The one-site assumption in the Koster–Slater condition: carbon in a chain model of silicon

1. Statement

Let A be a bounded operator with bounded inverse on a Hilbert space, C a k × k matrix, U a linear map from k-component vectors into the space, and V a bounded linear map back. If C and S = C⁻¹ + VA⁻¹U are invertible, the Woodbury identity holds:

(A + UCV)⁻¹ = A⁻¹ − A⁻¹US⁻¹VA⁻¹.  (1)

For finite matrices, with Iₖ the k × k unit matrix, the determinant lemma reads

det(A + UCV) = det A · det(Iₖ + CVA⁻¹U).  (2)

In finite or infinite dimension, A + UCV annihilates a nonzero vector if and only if

det(Iₖ + CVA⁻¹U) = 0.  (3)

Let H₀ be a lattice Hamiltonian, eₙ the unit vector of site n, and g = (E − H₀)⁻¹ the Green's function at an energy E outside the spectrum of H₀. A potential u ≠ 0 on site 0 creates levels at the solutions of the Koster–Slater condition

1 = u g₀₀(E).  (4)

On an infinite chain with nearest-neighbour hopping t there is one such level,

E = sign(u) √(u² + 4t²).  (5)

The assumption examined here is that the defect acts on one site, so that k = 1. For a vibrating impurity it means that the mass changes while the springs keep their host values.

The model is an infinite harmonic chain of atoms of mass M, with one displacement per atom and nearest-neighbour springs of constant K. Its band of frequencies ends at ωₘ = 2√(K/M). The atom at site 0 has the mass m = (1 − ε)M, with 0 < ε < 1, and its two springs have the constant (1 + δ)K, with δ > −1. The one-site assumption is δ = 0. It gives a local mode with amplitudes xₙ = (−q₀)^|n| and frequency ω₀, where

ω₀ = ωₘ/√(1 − ε²),  q₀ = (1 − ε)/(1 + ε).  (6)

When the assumption is dropped, the frequency becomes

ω/ω₀ = 1 + (w/2)δ + [q₀³(1 + q₀) − w²/8]δ² + O(δ³),  (7)

w = 1 − q₀² = 4ε/(1 + ε)².

The weight w is the share of the elastic energy of the δ = 0 mode that lies in the two springs of the impurity. The mode stays above the band if and only if

δ > δ* = −ε/(2 − ε).  (8)

For ¹²C in a chain with the atomic mass and optical frequency of silicon, ω₀ corresponds to 630.7 cm⁻¹ and w/2 = 0.463. An assumed spring change δ = −0.1 gives a first correction of -29.2 cm⁻¹, about a quarter of the distance from the mode to the band edge. These values belong to the model.

2. Proof of the identities

The definition of S gives (A + UCV)A⁻¹U = UCS. Multiplying the right side of (1) from the left by A + UCV therefore yields

1 + UCVA⁻¹ − UCSS⁻¹VA⁻¹ = 1.

The product in the other order is also 1, because VA⁻¹(A + UCV) = SCV. This proves (1).

For (2), take the block matrix with first row (A, −U) and second row (CV, Iₖ). Block elimination with Iₖ as pivot gives its determinant as det(A + UCV). Elimination with A as pivot gives det A · det(Iₖ + CVA⁻¹U).

For (3), suppose (A + UCV)x = 0 with x ≠ 0, and put y = CVx. Then x = −A⁻¹Uy, so y ≠ 0, and applying CV gives (Iₖ + CVA⁻¹U)y = 0. Conversely, if y ≠ 0 solves this last equation, the vector x = −A⁻¹Uy satisfies CVx = y. It is therefore nonzero, and (A + UCV)x = −Uy + Uy = 0.

3. Where the assumption enters

A one-site potential is the operator uP, with the projector P = e₀e₀ᵀ. Choose A = E − H₀, U = e₀, V = e₀ᵀ and C = −u. The determinant in (3) then has the single entry 1 − u g₀₀, which gives (4). This choice of U is the step that uses the assumption.

For the chain, take (H₀x)ₙ = −t(xₙ₊₁ + xₙ₋₁) with t > 0, whose spectrum is |E| ≤ 2t. Outside it, write E = −t(z + 1/z) with real z and 0 < |z| < 1. The decaying sequence gₙ₀ = z^|n| g₀₀ solves (E − H₀)g e₀ = e₀ at every site n ≠ 0. The equation at site 0 fixes

g₀₀ = 1/(E + 2tz) = sign(E)/√(E² − 4t²).  (9)

Condition (4) then requires that E have the sign of u and that E² − 4t² = u², which is (5).

For the vibrations, define the dimensionless eigenvalue λ = Mω²/K = 4ω²/ωₘ² and the operator (Lx)ₙ = 2xₙ − xₙ₊₁ − xₙ₋₁, whose spectrum is 0 ≤ λ ≤ 4. With the bond vectors b₊ = e₀ − e₁ and b₋ = e₀ − e₋₁, the elastic energy is (K/2)xᵀ(L + δB)x, where B = b₊b₊ᵀ + b₋b₋ᵀ. The mass operator is M(1 − εP), so a normal mode obeys

(λ − L − ελP − δB)x = 0.  (10)

Since L = 2 + H₀ with t = 1, setting δ = 0 turns (10) into the one-site problem with E = λ − 2 and u = ελ. Condition (3) applies at each fixed λ, so u may depend on λ.

Above the band put z = −q, with 0 < q < 1. The elements of g = (λ − L)⁻¹ follow from (9) and translation invariance:

λ = 2 + q + 1/q = (1 + q)²/q,

g₀₀ = q/(1 − q²),  gₙₗ = (−q)^|n − l| g₀₀.  (11)

Hence λg₀₀ = (1 + q)/(1 − q), and (4) becomes ε(1 + q) = 1 − q. Its root is q₀, with eigenvalue λ₀ = 4/(1 − ε²). The mode is proportional to g e₀, which completes the proof of (6).

4. The secular equation without the assumption

For δ ≠ 0 the perturbation in (10) has rank three. Introduce the combinations that are even and odd under reflection about site 0:

s = (b₊ + b₋)/√2 = Le₀/√2,  a = (b₊ − b₋)/√2 = (e₋₁ − e₁)/√2.

Then B = ssᵀ + aaᵀ. In (3) take A = λ − L, let U have the columns e₀, s and a, and set V = Uᵀ and C = −diag(ελ, δ, δ). The operator g commutes with the reflection, so it has no elements between a and the even vectors e₀ and s. With the notation g₀ₛ = e₀ᵀg s, gₛₛ = sᵀg s and gₐₐ = aᵀg a, the determinant factorises as (1 − δgₐₐ)D, where

D = (1 − ελg₀₀)(1 − δgₛₛ) − ελδ g₀ₛ².  (12)

The even elements reduce to g₀₀ through Lg = λg − 1 and LgL = λ²g − λ − L. The odd element is read from (11). The results are

g₀ₛ = (λg₀₀ − 1)/√2 = √2 q/(1 − q),

gₛₛ = (λ²g₀₀ − λ − 2)/2 = q(3 + q)/(1 − q),

gₐₐ = g₀₀(1 − q²) = q.

The odd factor vanishes at q = 1/δ, so an odd local mode exists if and only if δ > 1. In the even factor, inserting the elements and cancelling one power of 1 − q gives

(1 − q)D = (1 − ε) − (1 + ε)q − δq[3 − ε + (1 − ε)q].

Divide by (1 − ε)q and use (3 − ε)/(1 − ε) = 2 + 1/q₀. The condition D = 0 becomes

1/q = 1/q₀ + δ(2 + 1/q₀ + q).  (13)

Adding 2 + q to both sides gives the equivalent form

1 + δ = λ/(2 + 1/q₀ + q).  (14)

As q runs from 0 to 1, the numerator λ decreases from infinity to 4 and the denominator increases. The right side therefore falls monotonically from infinity to 4q₀/(1 + 3q₀) = 1 − ε/(2 − ε). There is one even local mode for δ > δ* and none otherwise, which proves (8).

Equation (13) is the quadratic δq² + pq − 1 = 0, with p = 1/q₀ + δ(2 + 1/q₀). For δ > 0 it has one positive root. For δ* < δ < 0 the product of the roots is 1/|δ| > 1, so the root below 1 is the smaller one. In both cases, and at δ = 0,

q = 2/(p + √(p² + 4δ)),  ω = (ωₘ/2)(1 + q)/√q.  (15)

5. The first correction

The Woodbury identity gives the Green's function G of the chain that contains the mass defect and unchanged springs:

G = (λ − L − ελP)⁻¹ = g + ελ gPg/(1 − ελg₀₀).

Comparison with (12) shows that D = (1 − ελg₀₀)(1 − δGₛₛ), where Gₛₛ = sᵀG s. For δ ≠ 0 the even mode thus solves a second Koster–Slater condition, 1 = δGₛₛ.

The function Gₛₛ has a simple pole at λ₀. From λg₀₀ = √(λ/(λ − 4)), the derivative of 1 − ελg₀₀ at that point is 2/(ε²λ₀²), while g₀ₛ² = (1 − ε)²/(2ε²). The residue is therefore ελ₀³(1 − ε)²/4 = wλ₀. Keeping the pole term in 1 = δGₛₛ gives the first correction,

λ − λ₀ = wλ₀δ + O(δ²).

The next term follows from (13). Since 2 + 1/q₀ + q = λ₀ + q − q₀, two iterations starting from q = q₀ give

q = q₀ − q₀²λ₀δ + q₀³λ₀(q₀ + λ₀)δ² + O(δ³).

Insert this in (14), written as λ = (1 + δ)(λ₀ + q − q₀), and use q₀λ₀ = (1 + q₀)². The result is

λ/λ₀ = 1 + wδ + 2q₀³(1 + q₀)δ² + O(δ³).  (16)

Its square root is (7).

To identify w, note that in the δ = 0 mode the spring between sites n and n + 1, for n ≥ 0, is stretched by an amount of magnitude (1 + q₀)q₀ⁿ. The elastic energies on each side form a geometric series of ratio q₀², whose first term is the fraction 1 − q₀² = w of the sum.

The Rayleigh quotient xᵀ(L + δB)x / xᵀ(1 − εP)x, evaluated on that mode, consequently equals λ₀(1 + wδ). For δ > δ* the even mode is the top of the spectrum: where the odd mode exists, (13) gives 1/q > δ, which places the even mode above it. Rayleigh's variational principle then yields the bound

ω ≥ ω₀√(1 + wδ).  (17)

6. Size for carbon in silicon

Frequencies are quoted as wavenumbers ν = ω/(2πc), with c the speed of light. The band edge of the model chain is set equal to the compiled transverse optical frequency of silicon at 300 K, νₘ = 517 cm⁻¹ (Ioffe Institute). The masses are M = 28.0855 amu for silicon and m = 12 amu for ¹²C.

These inputs give ε = 0.573, q₀ = 0.272 and w = 0.926. The one-site frequency is ν₀ = 630.7 cm⁻¹, which lies 113.7 cm⁻¹ above the band edge. The two springs that the assumption leaves unchanged hold 92.6 percent of the mode's elastic energy. The coefficients of δ and δ² in (7) are 0.463 and −0.0817. To first order, each percent of change in these springs moves the mode by 2.92 cm⁻¹.

The table gives the shift ν − ν₀ in cm⁻¹ for four assumed values of δ.

δ | first order of (7) | through second order | closed form (15)
−0.3 | -87.62 | -92.26 | -90.73
−0.1 | -29.21 | -29.72 | -29.71
0.1 | 29.21 | 28.69 | 28.69
0.3 | 87.62 | 82.98 | 83.08

The largest relative error of the first-order shift among these four cases is 5.5 percent. At δ = −0.1 the mode lies at 601.0 cm⁻¹, and the lower bound (17) is 600.8 cm⁻¹. By (8), the mode merges with the band at δ* = −0.401, whereas the one-site condition predicts a local mode for every impurity lighter than the host.

How far does the mode move from its one-site value when the springs change, and how well does the expansion (7) follow it? The figure shows ν against δ for ¹²C, with ε = 0.573 and νₘ = 517 cm⁻¹ held fixed: the closed form (15) passes almost linearly through ν₀ and bends to meet the band edge at δ* = −0.401. The first order overestimates the frequency for stiffer springs, while the second order stays close to the closed form except near δ*, where both approximations fall below the band edge.

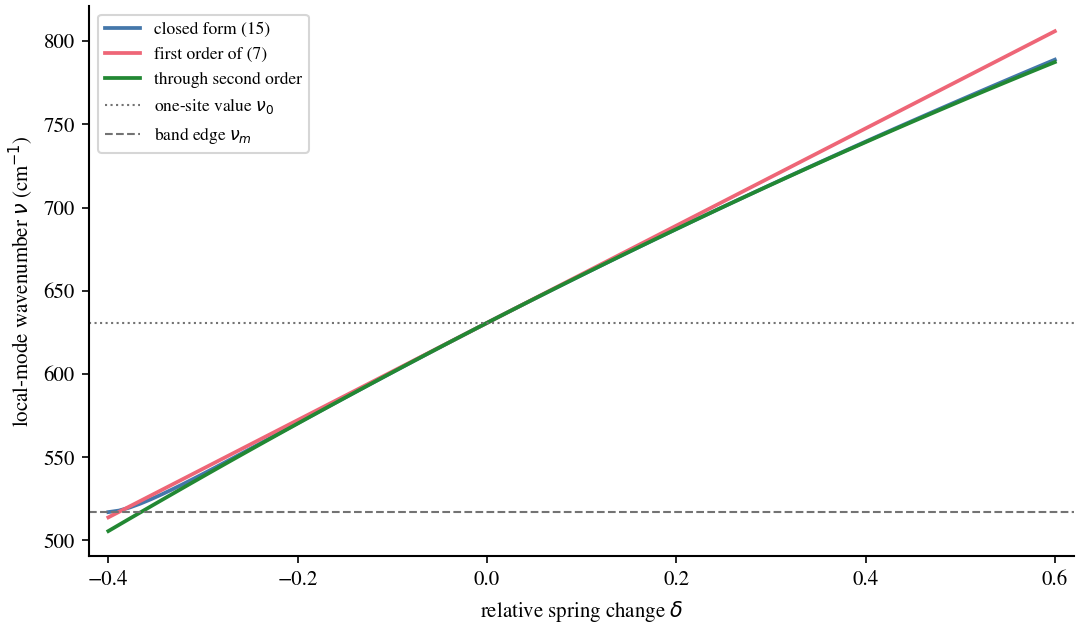

For ¹³C, of mass 13.00335 amu, the one-site frequency is 612.9 cm⁻¹. Evaluating (14) for ¹²C at this frequency gives δ = −0.0604. A softening of the two springs by 6.0 percent thus lowers the mode as much as the change of isotope does.

If both isotopes have the same assumed δ = −0.1, the ratio of the ¹²C frequency to the ¹³C frequency from (15) moves from its one-site value 1.0291 to 1.0280. This is a decrease of 0.11 percent, against 4.7 percent for the ¹²C frequency itself. In this model the one-site assumption therefore causes a smaller relative error in the isotope ratio than in the frequency.